A line emitted by a tin plasma is broadened by the motion of the ions (Doppler width) and by electron collisions (Stark width). We use a two-level ion to find the electron density $n_*$ at which the two widths are equal. Units are SI, temperatures are energies, $m$ is the electron mass and $\kappa=e^2/4\pi\varepsilon_0$. Widths are full widths at half maximum in angular frequency.

\subsection*{The model}

The ion has mass $M$, charge $Ze$ and two nondegenerate states, standing for 4d and 4f, separated by $\hbar\omega=2\pi\hbar c/\lambda$. Neither state has a permanent dipole. The position operator of the bound electron has a real, randomly oriented matrix element $\mathbf r$ between them. The results hold under four premises.

\begin{enumerate}
\item Ions and electrons are Maxwellian at temperatures $T_i$ and $T_e$.
\item Free electrons follow classical orbits in the unscreened Coulomb field of the ion. Each orbit is taken as a zero-energy parabola; the incoming speed $v$ and impact parameter $b$ fix its angular momentum $L=mvb$.
\item The ion responds as a point dipole, in first-order perturbation theory. Excitation requires $mv^2/2>\hbar\omega$.
\item Collisions are independent and brief compared with the time between transitions (impact approximation). The plasma is optically thin, and no other broadening is included.
\end{enumerate}

\subsection*{One collision}

An electron at position $\mathbf X$ couples the two states through $V=\kappa\,\mathbf r\cdot\mathbf X/|\mathbf X|^3$. Newton's law, $m\ddot{\mathbf X}=-Z\kappa\mathbf X/|\mathbf X|^3$, turns this into $V=-(m/Z)\,\mathbf r\cdot\ddot{\mathbf X}$. The transition amplitude has magnitude $|\int Ve^{i\omega t}dt|/\hbar$. We integrate by parts, using the vanishing velocity at both ends of the parabola, and average over the direction of $\mathbf r$. The transition probability is
\begin{equation}
P=\frac{m^2\omega^2r^2}{3Z^2\hbar^2}\left|\int\dot{\mathbf X}\,e^{i\omega t}\,dt\right|^2 .
\end{equation}
In its own plane the orbit, with a parameter $u$ running over the real line, is
\begin{equation}
\mathbf X=p\left(\frac{1-u^2}{2},\,u\right),\qquad
t=\frac{L^3}{2mZ^2\kappa^2}\left(u+\frac{u^3}{3}\right),\qquad
p=\frac{L^2}{mZ\kappa}.
\end{equation}
Define $L_0=(2mZ^2\kappa^2/\omega)^{1/3}$, $z=(L/L_0)^2$ and $s=u\sqrt z$, so that $\omega t=zs+s^3/3$. The Airy integral $\int e^{i(zs+s^3/3)}ds=2\pi\,\mathrm{Ai}(z)$ then gives the velocity integral as $2\pi p\,(i\,\mathrm{Ai}'/z,\ \mathrm{Ai}/\sqrt z)$. Hence
\begin{equation}
P=\frac{16\pi^2}{3}\left(\frac{m\kappa r}{\hbar L_0}\right)^2\left[\mathrm{Ai}'(z)^2+z\,\mathrm{Ai}(z)^2\right].
\end{equation}
Because $\mathrm{Ai}''=z\,\mathrm{Ai}$, the bracket is the derivative of $\mathrm{Ai}\,\mathrm{Ai}'$. Its integral over $z>0$ is $-\mathrm{Ai}(0)\,\mathrm{Ai}'(0)=1/(2\sqrt3\,\pi)$. With $2\pi b\,db=\pi L_0^2\,dz/(mv)^2$, the cross section is
\begin{equation}\label{eq:sigma}
\sigma=\int_0^\infty P\,2\pi b\,db=\frac{8\pi^2}{3\sqrt3}\left(\frac{\kappa r}{\hbar v}\right)^2 .
\end{equation}
The scale $L_0$ has cancelled, and with it both $Z$ and $\omega$.

\subsection*{The two widths}

The rate of downward transitions at electron density $n_e$ is $n_e\langle v\sigma\rangle$, which contains the Maxwell average $\langle1/v\rangle=\sqrt{2m/\pi T_e}$. Electrons above the excitation threshold supply a fraction $e^{-\theta}$ of this average, where $\theta=\hbar\omega/T_e$. The upward rate is therefore $e^{-\theta}$ times the downward rate.

The radiating dipole decays at half the sum of these rates, giving a Lorentzian line whose width is their sum:
\begin{equation}\label{eq:stark}
\Gamma_S=C\,\frac{n_eR^2}{\sqrt{T_e}},\qquad
C=\frac{8\pi^2}{3\sqrt3}\,\frac{\kappa^2}{\hbar^2}\sqrt{\frac{2m}{\pi}},\qquad
R^2=r^2\left(1+e^{-\theta}\right).
\end{equation}
Here $R^2$ is the squared dipole radius summed over the transitions out of both levels, with the upward one weighted by its threshold factor.

An ion with velocity $v_x$ along the line of sight shifts the frequency by $2\pi v_x/\lambda$. The distribution $\exp(-Mv_x^2/2T_i)$ thus gives a Gaussian of width
\begin{equation}\label{eq:doppler}
\Gamma_D=\frac{2\pi}{\lambda}\sqrt{\frac{8\ln2\;T_i}{M}} .
\end{equation}
Setting $\Gamma_S=\Gamma_D$ yields the crossover density
\begin{equation}\label{eq:cross}
n_*=\sqrt{\frac{27\ln2}{4\pi}}\;\frac{\hbar^2}{\kappa^2\sqrt m}\;\frac{\sqrt{T_eT_i}}{\lambda R^2\sqrt M}.
\end{equation}
At any other density, $\Gamma_S/\Gamma_D=n_e/n_*$.

\subsection*{Numbers for a tin line}

For the 4d--4f line of Sn$^{12+}$ take $\lambda=13.5$~nm, $M=118.71$~amu, $T_e=35$~eV and $T_i=35$~eV. We assume a dipole radius $r=0.05$~nm, so the Stark widths and the crossover density belong to the model.

The photon energy is $91.8$~eV, giving $\theta=2.62$ and $R^2=0.00268$~nm$^2$. The Doppler width is $\hbar\Gamma_D=3.85$~meV, and the Stark width per electron density is $\Gamma_S/n_e=6.27 \times 10^{-8}$~cm$^3$/s. Equation~\eqref{eq:cross} gives
\begin{equation}
n_*=9.32 \times 10^{19}\ \mathrm{cm^{-3}} .
\end{equation}
At $n_e=10^{19}$~cm$^{-3}$ the Stark width is $0.413$~meV, below the Doppler width. At $n_e=10^{21}$~cm$^{-3}$ it is $41.3$~meV, above the Doppler width.

\subsection*{Comparison with the general statement}

For any line with an impact width $Cn_eR^2/\sqrt{T_e}$, where $C$ and $R^2$ are independent of density, equating this width to \eqref{eq:doppler} gives
\begin{equation}\label{eq:general}
n_*=\frac{2\pi\sqrt{8\ln2}}{C}\;\frac{\sqrt{T_eT_i}}{\lambda R^2\sqrt M}.
\end{equation}
The two-level result \eqref{eq:cross} has this form, with $C$ fixed by fundamental constants in \eqref{eq:stark}. The factor $\sqrt{T_i/M}/\lambda$ comes from ion motion, and $\sqrt{T_e}/R^2$ from $\sigma\propto r^2/v^2$. Since \eqref{eq:sigma} does not contain the transition frequency, further nondegenerate levels that obey the same premises add terms to $R^2$ and leave $C$ unchanged.

The powers of $T_e$ and $\lambda$ in \eqref{eq:general} apply at fixed $R^2$. If $r$ is held fixed instead, $R^2$ varies between $r^2$ and $2r^2$ through the threshold factor, and
\begin{equation}
\frac{\partial\ln n_*}{\partial\ln T_e}=\frac12-\delta,\qquad
\frac{\partial\ln n_*}{\partial\ln\lambda}=-1-\delta,\qquad
\delta=\frac{\theta}{1+e^{\theta}} .
\end{equation}
In the example $\delta=0.177$. Doubling $T_e$ at fixed $r$, $\lambda$ and $T_i$ multiplies $n_*$ by $1.19$, against $\sqrt2$ at fixed $R^2$. In both cases $n_*$ is proportional to $\sqrt{T_i/M}$. At fixed $T_e$ and $\lambda$, the two-level result \eqref{eq:cross} is inversely proportional to $r^2$.

The electron temperature $T_e$ is varied in the figure, which shows $n_*$ for the tin line at fixed $T_i=35$~eV and the assumed $r=0.05$~nm; the Stark width is the larger one above the curve, the Doppler width below it. For $T_e$ well below $\hbar\omega=91.8$~eV, $n_*$ follows the $\sqrt{T_e}$ line with $R^2=r^2$. As upward transitions set in, it rises more slowly and approaches the parallel line with $R^2=2r^2$, which lies a factor of 2 lower.

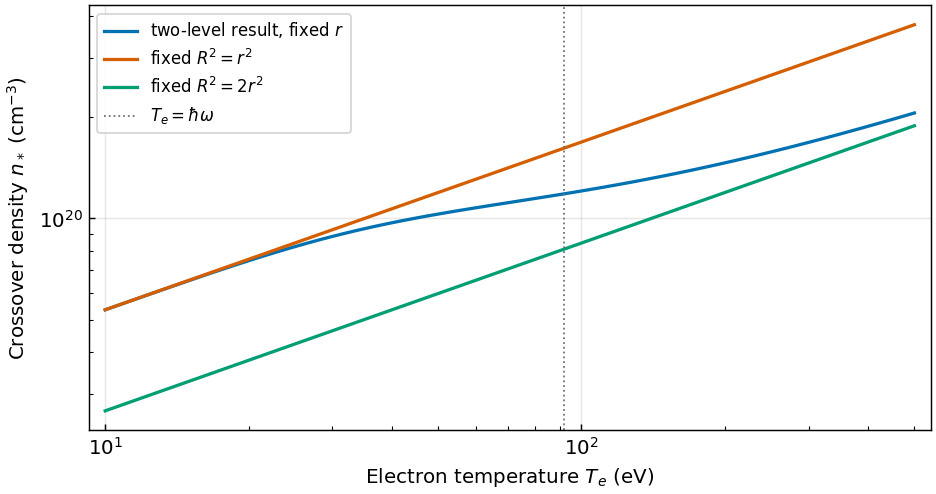

